Pure LS coupling in the 4f inverse photoemission of Gd

Inverse photoemission adds one electron. Model Gd as an isolated 4f⁷ shell with frozen orbitals and ground term ⁸S. Define a line strength as the squared matrix element of the creation operator a†, summed over the 14 spin-orbitals and the final projections, and averaged over the initial ones. Set ħ = 1 and [S,L] = (2S+1)(2L+1).

The sum rules

The operator a† is a double tensor, of rank 1/2 in spin and l in orbit. Its reduced element (3j convention) is

(lⁿ αSL‖a†‖lⁿ⁻¹ α′S′L′) = (−1)ⁿ √(n[S,L]) C.

Here C, the coefficient of fractional parentage, is the amplitude of the primed parent term in the daughter term; α labels repeated terms, and the sign is a convention.

The squared reduced element is the sum of squared matrix elements over all projections. Now Σa†a counts the daughter's n electrons, and by anticommutation Σaa† counts the parent's 4l+3−n vacancies. Hence

Σ(parents) C² = 1,
Σ(daughters) n[S,L] C² = (4l+3−n)[S′,L′].

From ⁸S, the one accessible term of f⁸ is ⁷F, so C² = 1/7. Its 49 states share the total strength 7 equally, and its levels J = 0 to 6 receive

I₀(J) = (2J+1)/7.

Where the assumption enters

The sum rules are identities among LS basis states. Reading I₀ as a spectrum assumes that these states are energy eigenstates. To drop that assumption, add the spin-orbit interaction ζV, with V = Σ lᵢ·sᵢ and ζ small against the term separations of both configurations.

The first correction

V has rank 1 in both spin and orbit, so it connects ⁸S to the single ⁶P term of f⁷, lying Δ higher. With x = ζ/Δ, the ground state to first order is

|⁸S⟩ − xV|⁸S⟩.

The final levels acquire quintet admixtures. These contribute nothing at first order, because a†|⁸S⟩ lies wholly within ⁷F.

Let a†(j) create an electron with j = 7/2 or 5/2, for which l·s equals ε = 3/2 or −2. The commutator Va†(j) − a†(j)V = εa†(j) gives

⟨⁷F,J|a†(j)V|⁸S⟩ = (λ − ε)⟨⁷F,J|a†(j)|⁸S⟩,

where λ is the expectation value of V in level J. Each amplitude is therefore multiplied by 1 + x(ε − λ), and each strength by 1 + 2x(⟨ε⟩ − λ), with ⟨ε⟩ averaged over j using the uncorrected strengths.

Both quantities are proportional to L·S = [J(J+1) − 24]/2:

• In ⁷F with spin projection 3, one spin-down electron carries all the orbital momentum. Thus λ = (−1/2)L·S/3 = −L·S/6.

• ⟨ε⟩ is the mean l·s of an electron whose spin is vector-coupled to the parent's 7/2 to give S = 3. Then s·S = −3/2, and the projection theorem replaces s by −S/8. With l = L, ⟨ε⟩ = −L·S/8.

To first order in x,

I(J) = I₀(J){1 + x[J(J+1) − 24]/24}.

Since Σ(2J+1)[J(J+1) − 24] = 0, the total stays 7. For positive x, strength moves from J ≤ 4 to J = 5 and 6.

Size for the Gd model

Assume ζ = 0.2 eV and Δ = 4 eV, so x = 0.050. The model's J = 0 line falls by 5.0%, from 0.143 to 0.136. Its J = 6 line rises by 3.75%, from 1.86 to 1.93. To first order, the ratio I(6)/I(0) changes from 13 to 13(1 + 7x/4) = 14.1.

The relative change in line strength, I(J)/I₀(J) − 1, is plotted to first order against ζ at fixed Δ = 4 eV; J = 1, which lies between J = 0 and 2, is omitted. The lines fan out from the pure LS limit at ζ = 0, with J = 5 and 6 gaining strength and the lower levels losing it. The weakest line, J = 0, changes by the largest fraction.

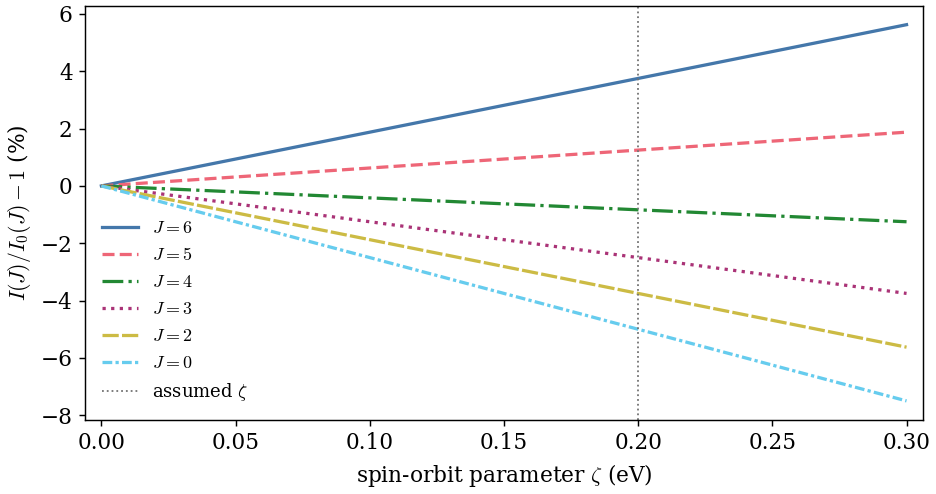

